# Judd–Ofelt intensities of $4f$–$4f$ lines

## 1. Premises and conventions

- The zeroth-order states $|aJM\rangle$ are $4f^N$ states with definite $J$. Different levels are orthogonal.
- The odd-parity crystal field mixes in $4f^{N-1}5d$ to first order. No other configuration is kept.
- All energy denominators to $4f^{N-1}5d$ are replaced by one value $-\Delta$, with $\Delta>0$ (closure).
- The $2J+1$ states of the emitting level are equally populated. All components of a line share one vacuum wavelength $\lambda$.
- The host is transparent, non-magnetic and dispersionless, with a single refractive index $n$. The local field is the Lorentz field.

Racah tensors are $C^{(k)}_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$. Reduced elements are defined by

$$\langle JM|T^{(k)}_Q|J'M'\rangle=(-1)^{J-M}\begin{pmatrix}J&k&J'\\-M&Q&M'\end{pmatrix}\langle J\|T^{(k)}\|J'\rangle .$$

The one-electron unit tensor $u^{(k)}$ acts on the orbital part of $f$ states, with $\langle 3\|u^{(k)}\|3\rangle=1$, and $U^{(k)}=\sum_i u^{(k)}(i)$. The dipole operator is $-eD_q$, with

$$D_q=\sum_i r_iC^{(1)}_q(i),\qquad V=\sum_{t\ \mathrm{odd},\,p}A_{tp}\sum_i r_i^tC^{(t)}_p(i).$$

## 2. Mixing and closure

$D_q$ is odd, so it vanishes between pure $4f^N$ states. With first-order states, and $\beta$ running over $4f^{N-1}5d$,

$$\langle a|D_q|b\rangle=\sum_\beta\left[\frac{\langle a|D_q|\beta\rangle\langle\beta|V|b\rangle}{E_b-E_\beta}+\frac{\langle a|V|\beta\rangle\langle\beta|D_q|b\rangle}{E_a-E_\beta}\right].$$

Setting both denominators to $-\Delta$ leaves $\sum_\beta|\beta\rangle\langle\beta|=P$, the projector on $4f^{N-1}5d$:

$$\langle a|D_q|b\rangle=-\frac1\Delta\langle a|D_qPV+VPD_q|b\rangle .$$

In each product, the right factor moves one electron from $f$ to $d$ and the left factor returns it. In second quantisation this is $f^\dagger_{ms'}d_{\mu's'}d^\dagger_{\mu s}f_{m's}$. The state $|b\rangle$ has no $d$ electron, so $d_{\mu's'}d^\dagger_{\mu s}$ acts as $\delta_{\mu\mu'}\delta_{ss'}$. The product is therefore a one-electron operator on the $f$ shell, with angular part $C^{(1)}_qP_dC^{(t)}_p$ or $C^{(t)}_pP_dC^{(1)}_q$, where $P_d$ projects on $\ell=2$.

## 3. Recoupling

Couple the two tensors to rank $k$ and component $Q=q+p$. The reduced element of a coupled product gives, for odd $t$,

$$C^{(1)}_qP_dC^{(t)}_p=\sum_k(-1)^{k+Q}(2k+1)\begin{pmatrix}1&t&k\\q&p&-Q\end{pmatrix}\begin{Bmatrix}1&t&k\\3&3&2\end{Bmatrix}\langle3\|C^{(1)}\|2\rangle\langle2\|C^{(t)}\|3\rangle\,u^{(k)}_Q .$$

In the reverse order:

- the coupling coefficient gains $(-1)^{1+t-k}=(-1)^k$;
- the $6j$ symbol is unchanged, since columns may be exchanged;
- the product of reduced elements is unchanged, since $\langle\ell'\|C^{(k)}\|\ell\rangle=(-1)^{\ell-\ell'}\langle\ell\|C^{(k)}\|\ell'\rangle$ enters twice.

The two orders cancel for odd $k$ and add for even $k$. With $\langle r^t\rangle=\int R_{4f}\,r^tR_{5d}\,r^2dr$, define

$$\Xi(t,k)=\frac{2}{\Delta}\langle r\rangle\langle r^t\rangle\langle3\|C^{(1)}\|2\rangle\langle2\|C^{(t)}\|3\rangle\begin{Bmatrix}1&t&k\\3&3&2\end{Bmatrix}.$$

Then, between $4f^N$ states,

$$D_q\to-\sum_{k\ \mathrm{even}}\sum_{t,p}(-1)^Q(2k+1)A_{tp}\begin{pmatrix}1&t&k\\q&p&-Q\end{pmatrix}\Xi(t,k)\,U^{(k)}_Q .$$

The triangle $(3,3,k)$ gives $k\le6$, and $(3,t,2)$ gives $t\le5$. The operator $U^{(0)}$ is a multiple of the electron number, so it vanishes between orthogonal levels. What remains is $k=2,4,6$.

## 4. Line strength and polarisation average

Define $S(J,J')=\sum_{q,M,M'}|\langle aJM|D_q|bJ'M'\rangle|^2$. The $3j$ orthogonality relation

$$\sum_{MM'}\begin{pmatrix}J&k&J'\\-M&Q&M'\end{pmatrix}\begin{pmatrix}J&k'&J'\\-M&Q'&M'\end{pmatrix}=\frac{\delta_{kk'}\delta_{QQ'}}{2k+1}$$

removes cross terms in $k$ and $Q$. For each $q$ separately,

$$3\sum_{MM'}|\langle D_q\rangle|^2=\sum_{k=2,4,6}\Omega_k^{(q)}\,|\langle aJ\|U^{(k)}\|bJ'\rangle|^2,$$

$$\Omega_k^{(q)}=3(2k+1)\sum_p\left|\sum_tA_{tp}\begin{pmatrix}1&t&k\\q&p&-q-p\end{pmatrix}\Xi(t,k)\right|^2 .$$

Take $z$ along the optic axis $c$. Then $\Omega_k^\pi=\Omega_k^{(0)}$ belongs to a field along $c$. The mean over the two perpendicular directions is $\Omega_k^\sigma=\tfrac12(\Omega_k^{(1)}+\Omega_k^{(-1)})$, because the cross terms of $D_{1}$ and $D_{-1}$ have opposite signs for $x$ and $y$. Hence

$$\Omega_k=\frac{\Omega_k^\pi+2\Omega_k^\sigma}{3}.$$

Summing over $q$ at fixed $p$ and using $3j$ orthogonality once more removes cross terms in $t$:

$$\Omega_k=(2k+1)\sum_{t,p}\frac{|A_{tp}|^2\,\Xi(t,k)^2}{2t+1},\qquad \boxed{S(J,J')=\sum_{k=2,4,6}\Omega_k\,|\langle aJ\|U^{(k)}\|bJ'\rangle|^2}$$

**Selection rules.** The triangle $(J,k,J')$ requires $|J-J'|\le k\le J+J'$ for some $k\in\{2,4,6\}$. So $|J-J'|\le6$. For $J=0$ it forces $k=J'$, so $J'=0$ and odd $J'$ are forbidden, and $J'=2,4,6$ are allowed.

## 5. Emission rate

In SI units, the vacuum field of one mode in volume $\mathcal V$ has squared amplitude $\hbar\omega/(2\varepsilon_0n^2\mathcal V)$. The Lorentz field multiplies the amplitude by $(n^2+2)/3$. The mode density per polarisation, frequency and solid angle is $\mathcal Vn^3\omega^2/(2\pi c)^3$. For a transition dipole $\mathbf d$, the sum over polarisations and directions is

$$\int d\Omega_{\mathbf k}\left(|\mathbf d|^2-|\hat{\mathbf k}\cdot\mathbf d|^2\right)=\frac{8\pi}{3}|\mathbf d|^2 .$$

Fermi's golden rule then gives

$$\Gamma=\frac{2\pi}{\hbar^2}\,\frac{\hbar\omega}{2\varepsilon_0n^2\mathcal V}\left(\frac{n^2+2}{3}\right)^2\frac{\mathcal Vn^3\omega^2}{(2\pi c)^3}\,\frac{8\pi}{3}|\mathbf d|^2=\frac{n\,\omega^3|\mathbf d|^2}{3\pi\varepsilon_0\hbar c^3}\left(\frac{n^2+2}{3}\right)^2 .$$

Summing over final states and averaging over the $2J+1$ initial states replaces $|\mathbf d|^2$ by $e^2S/(2J+1)$, where $J$ is the emitting level. Insert $\omega=2\pi c/\lambda$ and $\hbar=h/2\pi$, and pass to Gaussian units by $e^2/(4\pi\varepsilon_0)\to e^2$:

$$\boxed{A(J\to J')=\frac{64\pi^4e^2}{27\,h\lambda^3(2J+1)}\,n(n^2+2)^2\,S(J,J')}$$

## 6. Illustration: Tm³⁺ in a model uniaxial nitride

Take the transition ${}^3F_4\to{}^3H_6$ of Tm³⁺ ($4f^{12}$). Pure Russell–Saunders coupling is assumed.

**Holes.** Define $h^\dagger_{ms}=(-1)^{3-m}(-1)^{1/2-s}f_{-m,-s}$. For $k>0$ the tensor $u^{(k)}$ is traceless, and reordering the operators turns $U^{(k)}$ into $-(-1)^k$ times the same tensor for holes. The squared elements of $4f^{12}$ therefore equal those of $4f^2$.

**Reduced elements.** For two $f$ particles, $U^{(k)}$ is twice the operator acting on one of them. Decoupling first the other particle, then the spin $S_0=1$, gives with $L=3$, $J=4$, $L'=5$, $J'=6$

$$W_k=|\langle{}^3F_4\|U^{(k)}\|{}^3H_6\rangle|^2=4(2J+1)(2J'+1)(2L+1)(2L'+1)\begin{Bmatrix}L&J&S_0\\J'&L'&k\end{Bmatrix}^2\begin{Bmatrix}3&L&3\\L'&3&k\end{Bmatrix}^2 .$$

**Inputs.** The polarised parameters in the table are assumed, as are $n$ = 2.1 and $\lambda$ = 1800 nm.

| $k$ | $\Omega_k^\pi$ (cm²), assumed | $\Omega_k^\sigma$ (cm²), assumed | $\Omega_k$ (cm²) | $W_k$ |
|---|---|---|---|---|
| 2 | 2.4 × 10⁻²⁰ | 1.8 × 10⁻²⁰ | 2.00 × 10⁻²⁰ | 0.825 |
| 4 | 1.2 × 10⁻²⁰ | 1.5 × 10⁻²⁰ | 1.40 × 10⁻²⁰ | 0.879 |
| 6 | 1.4 × 10⁻²⁰ | 1.1 × 10⁻²⁰ | 1.20 × 10⁻²⁰ | 0.687 |

**Strengths.** The polarised sums are $S^\pi=\sum_k\Omega_k^\pi W_k$ = 4.00 × 10⁻²⁰ cm² and $S^\sigma=\sum_k\Omega_k^\sigma W_k$ = 3.56 × 10⁻²⁰ cm². Their average is

$S=(S^\pi+2S^\sigma)/3$ = 3.71 × 10⁻²⁰ cm².

**Rate.** With $2J+1=9$, the model's spontaneous emission rate for this transition is

$A({}^3F_4\to{}^3H_6)$ = 490 s⁻¹.

With the Lorentz local field, the emission rate rises much more steeply with $n$ than without a local-field correction; both curves are drawn for fixed $\lambda$ = 1800 nm and $S$ = 3.71 × 10⁻²⁰ cm². They meet at $n=1$, and at the model host's $n$ = 2.1 the Lorentz field raises the rate by a factor of 4.57.

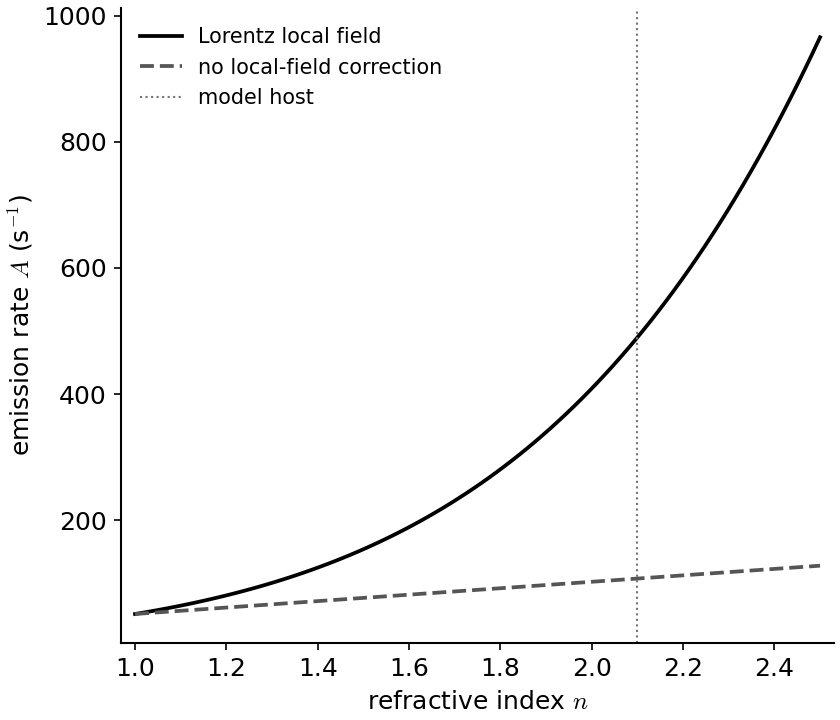

